# Lifetime extrapolation for an HfO2/TiN FinFET: four laws matched at the stress point

## Problem

A model FinFET has an HfO2 gate dielectric and a TiN gate. Its median time to dielectric breakdown $t$ is known at one stress voltage, together with the local slope of $\ln t$ against gate voltage. The life at the operating voltage has to be extrapolated.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Stress voltage | $V_0$ | 2.0 V | given |
| Operating voltage | $V_\mathrm{op}$ | 0.75 V | given |
| Second stress voltage | $V_1$ | 1.8 V | given |
| Required median life | $t_\mathrm{req}$ | 10 years | given |
| Length of a year | | 3.156 × 10⁷ s | given |
| Median life at $V_0$ | $t_0$ | 100 s | assumed |
| Slope $\gamma=-\mathrm{d}\ln t/\mathrm{d}V$ at $V_0$ | $\gamma$ | 10 V⁻¹ | assumed |

**Premises.** Temperature and device area are fixed. All voltages are positive magnitudes. The field at the breakdown site is proportional to the gate voltage, $E=V/d$, with a fixed effective length $d$. Each law is taken to hold over the whole voltage range considered.

The candidate laws, with positive constants $a_i$ and prefactors $A_i$, are

- E law: $t=A_1\exp(-a_1V)$
- root-E law: $t=A_2\exp(-a_2\sqrt V)$
- power law: $t=A_3\,(V/V_0)^{-a_3}$
- 1/E law: $t=A_4\exp(a_4/V)$

**Tasks**

1. Match all four laws to $t_0$ and $\gamma$, and show how their predictions are ordered below $V_0$.
2. Compute the four lives at $V_\mathrm{op}$ and compare them with $t_\mathrm{req}$.
3. Find the highest voltage that each law allows for $t_\mathrm{req}$.
4. Find the factor by which the outermost predictions differ at $V_1$ and at $V_\mathrm{op}$.

## Solution

### 1. Matching and ordering

Define the local voltage exponent, a pure number:

$$m(V)=-\frac{\mathrm{d}\ln t}{\mathrm{d}\ln V}=-V\,\frac{\mathrm{d}\ln t}{\mathrm{d}V}.$$

Differentiating the four laws gives, in the order listed,

$$m=a_1V,\qquad \tfrac12a_2\sqrt V,\qquad a_3,\qquad \frac{a_4}{V}.$$

At $V_0$ every law must have the same exponent, $n=m(V_0)=\gamma V_0$. Hence

$$a_1=\frac{n}{V_0},\qquad a_2=\frac{2n}{\sqrt{V_0}},\qquad a_3=n,\qquad a_4=nV_0.$$

If the 1/E law is written as $t\propto\exp(G/E)$, then $a_4=Gd$, and the matching condition reads $n=G/E_0$ with $E_0=V_0/d$. The length $d$ is not needed for the extrapolation.

With $x=V/V_0$, all four exponents take the form $m=nx^p$, where $p=1,\tfrac12,0,-1$ for the E, root-E, power and 1/E laws. Integrating from $V$ up to $V_0$, where $t=t_0$, gives

$$\ln\frac{t}{t_0}=n\int_x^1u^{p-1}\,\mathrm{d}u .$$

The four integrals are

| Law | $p$ | $\ln(t/t_0)$ |
|---|---|---|
| E | $1$ | $n(1-x)$ |
| root-E | $\tfrac12$ | $2n(1-\sqrt x)$ |
| power | $0$ | $n\ln(1/x)$ |
| 1/E | $-1$ | $n(1/x-1)$ |

For $0<u<1$, lowering $p$ raises $u^{p-1}$. The integral therefore grows strictly as $p$ falls, and for $0<x<1$ and $n>0$

$$t_E<t_{\sqrt E}<t_\mathrm{power}<t_{1/E}.$$

### 2. Lives at the operating voltage

The matched exponent and the voltage ratio are

- $n=\gamma V_0$ = 10 V⁻¹ × 2.0 V = 20.0
- $x=V_\mathrm{op}/V_0$ = 0.75 V / 2.0 V = 0.375

The constants of the laws follow with their units:

- $a_1$ = 10.0 V⁻¹
- $a_2$ = 28.3 V$^{-1/2}$
- $a_3$ = 20.0
- $a_4$ = 40.0 V

Inserting $n$ and $x$ into the table of part 1, and multiplying $t_0$ by the exponential of each entry, gives

| Law | $m(V_\mathrm{op})$ | $\ln(t/t_0)$ | $t$ in s | $t$ in years |
|---|---|---|---|---|
| E | 7.50 | 12.5 | 2.68 × 10⁷ | 0.850 |
| root-E | 12.2 | 15.5 | 5.42 × 10⁸ | 17.2 |
| power | 20.0 | 19.6 | 3.31 × 10¹⁰ | 1050 |
| 1/E | 53.3 | 33.3 | 3.00 × 10¹⁶ | 9.49 × 10⁸ |

The required life is 10 years, or 3.16 × 10⁸ s. The E law fails this requirement and the other three meet it. The same stress datum thus leads to opposite verdicts, depending on the law chosen.

The column $m(V_\mathrm{op})$ shows where the spread comes from. The laws share one exponent at $V_0$, but below it the exponent falls for the E and root-E laws, stays constant for the power law and rises for the 1/E law.

The four curves merge at the stress voltage and fan out below it, and at $V_\mathrm{op}$ only the E law lies under the line of the required life. Plotted is the median life $t$ against the gate voltage $V$, with all laws matched to $t_0$ = 100 s and $\gamma$ = 10 V⁻¹ at $V_0$ = 2.0 V.

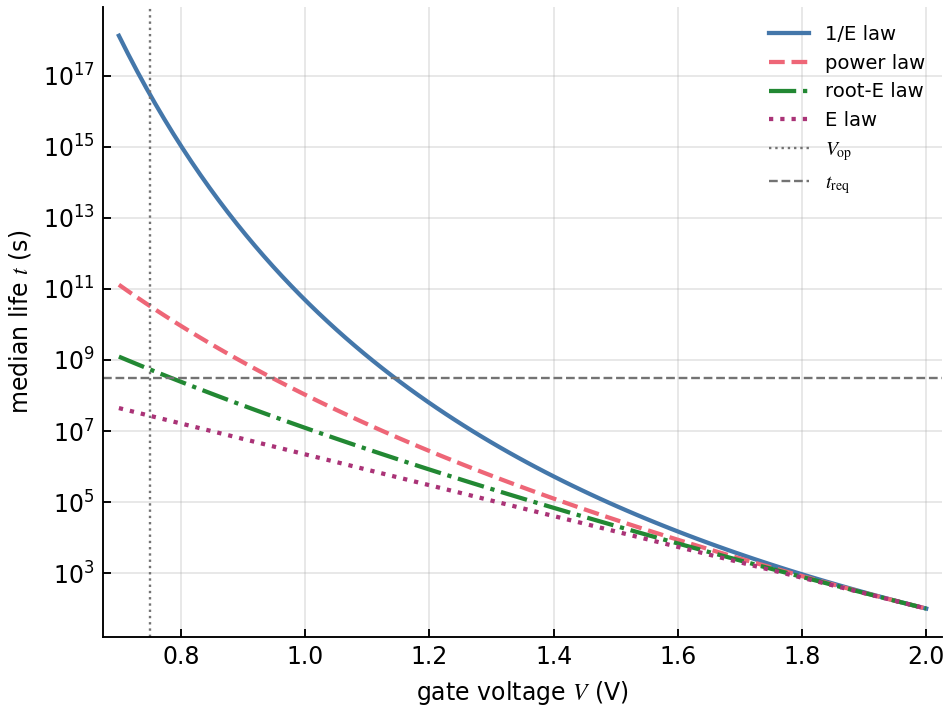

### 3. Highest allowed voltage

Let $L=\ln(t_\mathrm{req}/t_0)$, which is 15.0 here. Setting $\ln(t/t_0)=L$ and solving each law for $V=xV_0$ gives

| Law | $V_\mathrm{max}$ | Value in V |
|---|---|---|
| E | $V_0(1-L/n)$ | 0.504 |
| root-E | $V_0\,(1-L/2n)^2$ | 0.783 |
| power | $V_0\,e^{-L/n}$ | 0.946 |
| 1/E | $V_0/(1+L/n)$ | 1.14 |

The first entry requires $L<n$ and the second $L<2n$. Both conditions are met by the present numbers.

The order of these voltages follows from part 1. Each predicted life decreases as $V$ rises. At the voltage where one law just reaches $t_\mathrm{req}$, the next law in the order still predicts a longer life, so it reaches $t_\mathrm{req}$ at a higher voltage. The E law gives the lowest allowed voltage of the four, and the 1/E law gives the highest.

### 4. Separation of the outermost laws

Subtracting the E entry from the 1/E entry gives

$$\ln\frac{t_{1/E}}{t_E}=n\left(\frac1x-1-1+x\right)=\frac{n(1-x)^2}{x}.$$

The difference has no term linear in $1-x$, because the slopes were matched. The two evaluations are

- At $V_1$ = 1.8 V, $x$ = 0.900, and the lives differ by a factor of 1.25. The E law predicts 739 s and the 1/E law predicts 923 s.
- At $V_\mathrm{op}$ = 0.75 V, $x$ = 0.375, and the lives differ by a factor of 1.12 × 10⁹.

Suppose a measured median life at $V_1$ falls between the two predictions and is uncertain by a factor of 1.25 in either direction. Its uncertainty interval then contains both predictions, so the reading excludes neither law, although their lives at $V_\mathrm{op}$ differ by the second factor.

## Result

For laws matched in value and slope at $V_0$, and for $0<x=V/V_0<1$,

$$1-x\;<\;2(1-\sqrt x)\;<\;\ln\frac1x\;<\;\frac1x-1,$$

and multiplication by $n=\gamma V_0$ gives $\ln(t/t_0)$ for the E, root-E, power and 1/E laws. In the model device the predicted life at 0.75 V runs from 0.850 years for the E law to 9.49 × 10⁸ years for the 1/E law.